Smoothing of a heater pattern by the susceptor

A heater made of separate rings or strips delivers a flux that varies along the underside of the susceptor. Heat conduction inside the plate carries part of this variation sideways before it reaches the top. The derivation below gives the temperature ripple that remains on the top surface.

Premises and conventions

The plate occupies 0 < z < d, with the heater side at z = 0 and the top surface at z = d. The coordinate x runs along the plate, and nothing depends on the third coordinate. The following premises hold.

1. The state is steady, the plate has no internal heat source, and its conductivity k is constant and positive.
2. The heater delivers a prescribed flux into the underside, q(x) = q₀ + q₁ cos κx, with κ = 2π/Λ > 0 and Λ the period of the pattern. This flux does not depend on the plate temperature.
3. The top surface loses the flux L(T) = εσ(T⁴ − T_w⁴) + h_g(T − T_g). Here ε is the emissivity, σ the Stefan–Boltzmann constant, T_w the temperature of black surroundings, h_g the gas-side coefficient and T_g the gas temperature. All of these are the same at every x.
4. The temperature has the period Λ in x, so edges of the plate play no part.
5. The ripple is small enough for L to be replaced by its first-order expansion about the mean surface temperature.

Fluxes are counted positive in the direction of +z. Amplitudes are half of the peak-to-valley difference.

Separating the mean from the ripple

Without the ripple the temperature is

T̄(z) = T_s + q₀(d − z)/k,

where T_s is fixed by L(T_s) = q₀. Its flux −k dT̄/dz equals q₀ at both faces, as required.

Write T(x,z) = T̄(z) + θ(x,z). Since k is constant, T obeys Laplace's equation; T̄ is linear in z and obeys it too. Hence

∂²θ/∂x² + ∂²θ/∂z² = 0.

Subtracting the mean flux at the underside leaves

−k ∂θ/∂z = q₁ cos κx at z = 0.

At the top, the extra flux is L(T_s + θ) − L(T_s). To first order in θ this is hθ, with

h = dL/dT at T_s = 4εσT_s³ + h_g.

The top condition is therefore

−k ∂θ/∂z = hθ at z = d.

The coefficient h is positive when ε > 0 and h_g ≥ 0.

Solving for the amplitude

The heater ripple is proportional to cos κx, which suggests θ(x,z) = Θ(z) cos κx. Laplace's equation then becomes

d²Θ/dz² = κ²Θ.

Its general solution can be written with the distance from the top surface as argument:

Θ(z) = A cosh κ(d − z) + B sinh κ(d − z).

In this form A is the surface amplitude, A = Θ(d) = Θ_s. The derivative is

dΘ/dz = −κA sinh κ(d − z) − κB cosh κ(d − z).

At z = d it equals −κB. The top condition gives kκB = hA, so

B = hA/(kκ).

At z = 0 the heater condition gives

q₁ = kκ(A sinh κd + B cosh κd) = A(kκ sinh κd + h cosh κd).

The surface amplitude is therefore

Θ_s = q₁ / (kκ sinh κd + h cosh κd).

The profile through the plate is

Θ(z) = Θ_s [cosh κ(d − z) + (h/(kκ)) sinh κ(d − z)].

Both terms in the bracket are non-negative, so for q₁ > 0 the ripple is in phase with the heater at every depth. The hotter strips of the surface lie above the stronger strips of the heater.

Why no other solution exists

Let u be the difference of two solutions with period Λ. It obeys Laplace's equation, with ∂u/∂z = 0 at the underside and k ∂u/∂z = −hu at the top. Multiply Laplace's equation by u and integrate over one period and the full thickness. Integration by parts gives

∫∫ |∇u|² dx dz + (h/k) ∫ u(x,d)² dx = 0.

The contributions from the two vertical sides cancel by periodicity. Both remaining terms are non-negative, so both vanish. Thus u is constant and is zero at the top, which means u = 0 everywhere. The cosine solution is the solution of the linearised problem.

Where the missing ripple flux goes

Consider the half-period −Λ/4 < x < Λ/4, above a strong part of the heater. The excess heat entering per unit length in the third direction is 2q₁/κ, and the excess leaving through the top is 2hΘ_s/κ. At each of the two vertical sides the outward flux is kκΘ(z). Conservation of energy gives

q₁ = hΘ_s + kκ² ∫₀ᵈ Θ(z) dz.

The same relation follows by integrating Θ″ = κ²Θ through the plate and inserting the two boundary conditions. The first term on the right leaves through the top as ripple; the second is carried to the neighbouring weak strips.

The transmitted fraction is

M = hΘ_s/q₁ = 1 / [cosh u + (u/Bi) sinh u],

with u = κd and Bi = hd/k. As κ → 0, M → 1 and Θ_s → q₁/h: a uniform change of heater flux is not smoothed.

Dependence on period and thickness

Call the denominator D = kκ sinh κd + h cosh κd. Its derivatives are

∂D/∂κ = (k + hd) sinh κd + kκd cosh κd,

∂D/∂d = kκ² cosh κd + hκ sinh κd.

Both are positive. At fixed q₁, k and h, a shorter heater period or a thicker plate therefore gives a smaller surface ripple.

Two limits show how the smoothing works. First let u → 0 while s = u²/Bi = kdκ²/h stays fixed. Then cosh u → 1 and (u/Bi) sinh u = s (sinh u)/u → s, so

M → 1/(1 + κ²ℓ²), with ℓ = √(kd/h).

In this thin-plate limit, lateral conduction competes with surface loss over the length ℓ, which can differ from the thickness d.

Second, let d → ∞ at fixed κ, k and h. Both hyperbolic functions approach e^(κd)/2, which gives

Θ_s e^(κd) → 2q₁/(kκ + h).

The ripple then decays exponentially with thickness, over the length 1/κ.

The thin-plate expression is also an upper bound at any thickness. Since sinh u ≥ u and cosh u ≥ 1 for u ≥ 0,

Θ_s ≤ q₁/(h + kdκ²) for q₁ > 0.

The linearised equations also permit superposition. A heater pattern Σ qₙ cos nκx produces a surface pattern in which each qₙ is divided by D evaluated at nκ. Because D grows with its wavenumber, higher harmonics are reduced more strongly, relative to their heater amplitudes, than the fundamental.

Numerical illustration

Take a model metal susceptor for GaAs growth, with thickness d = 5 mm and mean surface temperature T_s = 950 K. The heater period is Λ = 40 mm and the flux amplitude is q₁ = 1 W/cm². The conductivity k = 100 W/(m K), emissivity ε = 0.7 and gas-side coefficient h_g = 30 W/(m² K) are assumed parameters. The results therefore belong to this model plate.

The linearised loss coefficient is

h = 4εσT_s³ + h_g = 166 W/(m² K).

The wavenumber is κ = 157 m⁻¹, so κd = 0.785 and Bi = 0.00831. The two terms in the denominator are

kκ sinh κd = 1.36 × 10⁴ W/(m² K),

h cosh κd = 220 W/(m² K).

Lateral conduction thus supplies the larger term. The surface amplitude is

Θ_s = q₁/(kκ sinh κd + h cosh κd) = 0.721 K,

or 1.44 K from peak to valley. The amplitude at the underside is 0.962 K, and the thin-plate bound for the surface is 0.800 K. The transmitted fraction of the ripple flux is M = 0.0120.

The full surface amplitude is compared with the thin-plate bound q₁/(h + kdκ²) and the thick-plate form 2q₁e^(−κd)/(kκ + h) as the heater period Λ varies, with d = 5 mm, q₁ = 1 W/cm², k = 100 W/(m K) and h = 166 W/(m² K) held fixed. At long periods the full result merges with the thin-plate bound; at short periods it drops well below that bound and joins the thick-plate form.

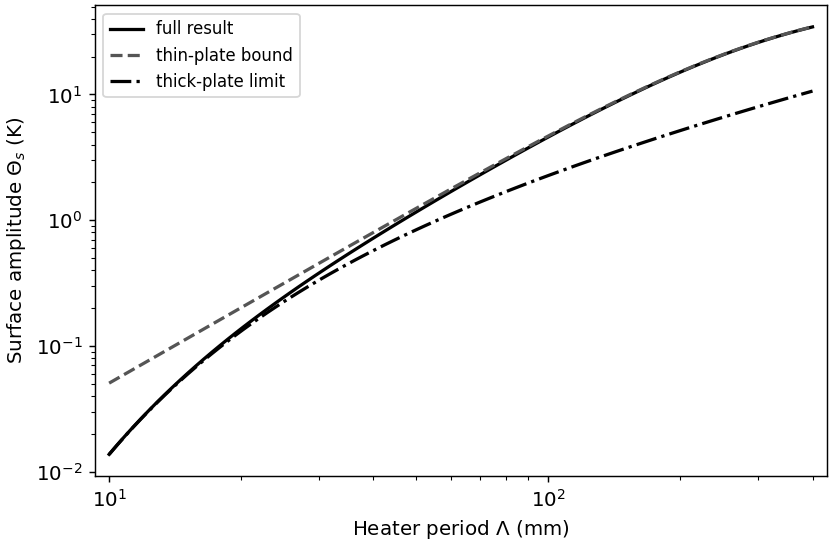

The linearisation can be checked at a crest, where θ = Θ_s. The omitted part of the radiative T⁴ expansion, divided by the retained linear part, is

3Θ_s/(2T_s) + Θ_s²/T_s² + Θ_s³/(4T_s³) = 0.00114.

For this model plate, the heater ripple of 1 W/cm² thus leaves a surface temperature amplitude of 0.721 K.